\section{Subthreshold inverter: transfer curve and minimum bistable supply}

\subsection{Premises}

A static inverter consists of an nMOS transistor with its source at ground and a pMOS transistor with its source at the supply $V_{DD}>0$. Each body is tied to its own source. The gates share the input voltage $V_{\mathrm{in}}$, and the drains share the output voltage $V_{\mathrm{out}}$. Both devices operate in weak inversion, with drain current exponential in the gate drive and with no dependence of the threshold voltage on drain bias. They are matched: the current prefactor $I_0$ and the slope factor $n\ge 1$ are the same for both. Gate current, junction leakage and static load current are set to zero. With the thermal voltage $v_T=k_BT/q$, where $q>0$ is the elementary charge, the current magnitudes are
\begin{equation}
I_N=I_0\,e^{V_{\mathrm{in}}/(n v_T)}\left(1-e^{-V_{\mathrm{out}}/v_T}\right),
\label{eq:in}
\end{equation}
\begin{equation}
I_P=I_0\,e^{(V_{DD}-V_{\mathrm{in}})/(n v_T)}\left(1-e^{-(V_{DD}-V_{\mathrm{out}})/v_T}\right).
\label{eq:ip}
\end{equation}

Voltages are measured from the midpoint of the supply in units of $v_T$:
\begin{equation}
x=\frac{V_{\mathrm{in}}-V_{DD}/2}{v_T},\qquad
y=\frac{V_{\mathrm{out}}-V_{DD}/2}{v_T},\qquad
a=\frac{V_{DD}}{2v_T}.
\label{eq:scaled}
\end{equation}

\subsection{The transfer curve}

In the static state the output node collects no charge, so $I_N=I_P$. Inserting \eqref{eq:scaled} into \eqref{eq:in} and \eqref{eq:ip} and cancelling the common factor $I_0e^{a/n}$ gives
\begin{equation}
e^{x/n}\left(1-e^{-a-y}\right)=e^{-x/n}\left(1-e^{-a+y}\right).
\end{equation}
Collecting the terms that contain $e^{-a}$ on the right yields
\begin{equation}
e^{x/n}-e^{-x/n}=e^{-a}\left(e^{x/n-y}-e^{-x/n+y}\right),
\end{equation}
which is
\begin{equation}
\sinh\frac{x}{n}=e^{-a}\sinh\left(\frac{x}{n}-y\right).
\label{eq:balance}
\end{equation}
The hyperbolic sine maps the real line one-to-one onto itself. Each input therefore has one output, $y=-\varphi(x)$, with
\begin{equation}
\varphi(x)=\operatorname{arsinh}\left(e^{a}\sinh\frac{x}{n}\right)-\frac{x}{n}.
\label{eq:phi}
\end{equation}
In the original voltages the transfer curve is
\begin{equation}
V_{\mathrm{out}}=\frac{V_{DD}}{2}+\frac{V_{\mathrm{in}}-V_{DD}/2}{n}
-v_T\operatorname{arsinh}\left[e^{V_{DD}/(2v_T)}\sinh\frac{V_{\mathrm{in}}-V_{DD}/2}{n v_T}\right].
\label{eq:vtc}
\end{equation}

\subsection{Gain}

Since $dV_{\mathrm{out}}/dV_{\mathrm{in}}=dy/dx=-\varphi'(x)$, the gain follows from \eqref{eq:phi}:
\begin{equation}
\varphi'(x)=\frac1n\left[\frac{e^{a}\cosh(x/n)}{\sqrt{1+e^{2a}\sinh^2(x/n)}}-1\right].
\label{eq:slope}
\end{equation}
At $x=0$ the fraction equals $e^a$, so the midpoint gain is
\begin{equation}
\left.\frac{dV_{\mathrm{out}}}{dV_{\mathrm{in}}}\right|_{V_{DD}/2}
=-\frac{e^{V_{DD}/(2v_T)}-1}{n}.
\label{eq:gain}
\end{equation}

The shape of the whole curve is also needed. Squaring the fraction in \eqref{eq:slope} and using $\cosh^2=1+\sinh^2$ gives
\begin{equation}
\left[1+n\varphi'(x)\right]^2=1+\frac{e^{2a}-1}{1+e^{2a}\sinh^2(x/n)}.
\label{eq:square}
\end{equation}
The right-hand side exceeds 1 because $a>0$, and it falls strictly as $|x|$ grows. Since $1+n\varphi'$ is positive by \eqref{eq:slope}, three properties follow:
\begin{itemize}
\item $\varphi$ is odd and strictly increasing.
\item $\varphi'$ is even and strictly decreasing for $x>0$.
\item $\varphi(x)\to a$ as $x\to\infty$, because $\operatorname{arsinh}z-\ln(2z)\to0$ for $z\to\infty$. Hence $|\varphi(x)|<a$.
\end{itemize}

\subsection{Equilibria of the cross-coupled pair}

Two identical inverters are connected in a loop, each output driving the other input. Let $x_1$ and $x_2$ be the scaled node voltages. An equilibrium satisfies
\begin{equation}
x_1=-\varphi(x_2),\qquad x_2=-\varphi(x_1).
\label{eq:loop}
\end{equation}
Because $\varphi$ is odd, elimination of $x_2$ gives $x_1=\varphi(\varphi(x_1))$. If $\varphi(x_1)>x_1$, monotonicity would give $\varphi(\varphi(x_1))>\varphi(x_1)>x_1$, a contradiction. The assumption $\varphi(x_1)<x_1$ fails in the same way. Every equilibrium therefore obeys
\begin{equation}
\varphi(x_1)=x_1,\qquad x_2=-x_1.
\label{eq:fixed}
\end{equation}

Define $D(x)=\varphi(x)-x$. Then $D(0)=0$, $D'$ is strictly decreasing for $x>0$, and $D(x)\to-\infty$ as $x\to\infty$ because $\varphi$ is bounded. Two cases arise.
\begin{itemize}
\item If $\varphi'(0)\le1$, then $D'(x)<0$ for all $x>0$, and $D$ has no positive zero. By oddness it has no negative zero either, so the midpoint is the sole equilibrium.
\item If $\varphi'(0)>1$, then $D$ first rises from zero, passes one maximum and falls without bound. It has one positive zero $x_*$, and by oddness the zero $-x_*$. There are three equilibria.
\end{itemize}

\subsection{Stability and the minimum supply}

Bistability means that two equilibria are asymptotically stable. To test this, let each node carry a constant positive capacitance $C_i$ to a fixed potential, and let the currents follow the instantaneous voltages. The net current into an output node is
\begin{equation}
J(x,y)=I_0e^{a/n}\left[e^{-x/n}\left(1-e^{-a+y}\right)-e^{x/n}\left(1-e^{-a-y}\right)\right],
\end{equation}
and its derivative with respect to the output is
\begin{equation}
\frac{\partial J}{\partial y}=-2I_0e^{a/n}e^{-a}\cosh\left(\frac{x}{n}-y\right)<0.
\label{eq:gout}
\end{equation}
Differentiating $J(x,-\varphi(x))=0$ gives $\partial J/\partial x=\varphi'(x)\,\partial J/\partial y$ on the transfer curve. At an equilibrium $x_2=-x_1$, so both inverters have the same slope $A=\varphi'(x_1)$. With the positive rates $g_i=-(\partial J/\partial y)_i/(v_TC_i)$, small deviations obey
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\delta x_1\\ \delta x_2\end{pmatrix}
=-\begin{pmatrix}g_1&g_1A\\ g_2A&g_2\end{pmatrix}
\begin{pmatrix}\delta x_1\\ \delta x_2\end{pmatrix}.
\label{eq:linear}
\end{equation}
The matrix, including its minus sign, has trace $-(g_1+g_2)<0$ and determinant $g_1g_2(1-A^2)$. For $A<1$ both eigenvalues have negative real parts and the equilibrium is stable. For $A>1$ one eigenvalue is positive and the equilibrium is unstable.

In the three-equilibrium case the midpoint has $A=\varphi'(0)>1$ and is unstable. At the outer equilibria, the mean of $\varphi'$ over $0<x<x_*$ is $\varphi(x_*)/x_*=1$. Since $\varphi'$ is strictly decreasing there, $\varphi'(x_*)<1$, and both outer equilibria are stable. The pair is thus bistable if and only if $\varphi'(0)>1$, that is, $e^{V_{DD}/(2v_T)}>1+n$, or
\begin{equation}
V_{DD}>V_{\min}=2v_T\ln(1+n).
\label{eq:vmin}
\end{equation}

\subsection{Noise margin above the minimum}

Let $V_{IL}<V_{IH}$ be the two inputs at which the gain equals $-1$, and let $V_{OH}$ and $V_{OL}$ be the corresponding outputs. The margins are defined as $NM_L=V_{IL}-V_{OL}$ and $NM_H=V_{OH}-V_{IH}$. Setting $\varphi'=1$ in \eqref{eq:square} gives, at $x=\pm x_u$,
\begin{equation}
e^{a}\sinh\frac{x_u}{n}=\rho,\qquad
\rho=\sqrt{\frac{e^{2a}-(1+n)^2}{n(n+2)}}.
\label{eq:rho}
\end{equation}
Two distinct points exist under condition \eqref{eq:vmin}. The inputs lie at $V_{DD}/2\mp v_Tx_u$ and the outputs at $V_{DD}/2\pm v_T\varphi(x_u)$, so both margins equal $v_T[\varphi(x_u)-x_u]$. Inserting \eqref{eq:phi} and \eqref{eq:rho},
\begin{equation}
NM_L=NM_H=v_T\left[\operatorname{arsinh}\rho-(1+n)\operatorname{arsinh}\left(\rho e^{-a}\right)\right].
\label{eq:nm}
\end{equation}
This is $v_T$ times the maximum of $D$ on $x>0$, so it is positive whenever the pair is bistable.

\subsection{Numerical illustration}

Consider a model inverter pair in bulk silicon CMOS at 398 K, with an assumed slope factor $n=$ 1.6 for both device types. The thermal voltage is 34.3 mV, and \eqref{eq:vmin} gives a minimum bistable supply of 65.5 mV.

At a chosen supply of 100 mV, which lies above this minimum, \eqref{eq:gain} gives a midpoint gain of −2.06. The positive root of $\varphi(x)=x$ is $x_*=$ 1.24, so the two nodes rest at 92.4 mV and 7.60 mV, in either order. Equation \eqref{eq:nm} gives 10.5 mV for each noise margin of this model pair.

How does raising the supply turn one equilibrium into three? The plot shows $\varphi(x)$ at 398 K and $n=$ 1.6 for supplies of 50 mV, $V_{\min}$ and 100 mV, together with the line $\varphi=x$, whose crossings with each curve are the equilibria. The lowest supply gives only the midpoint crossing, at $V_{\min}$ the curve is tangent to the line there, and at the highest supply two outer crossings appear at $x=\pm x_*$, with $x_*=$ 1.24.

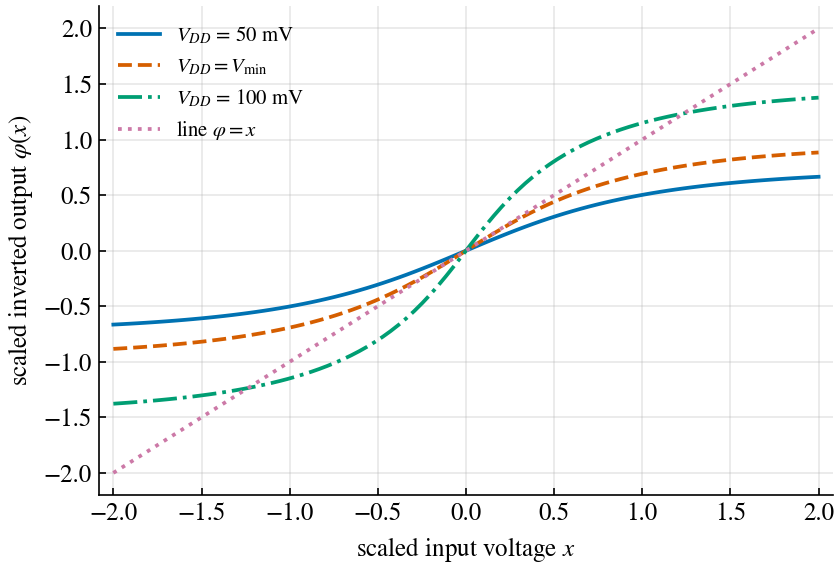

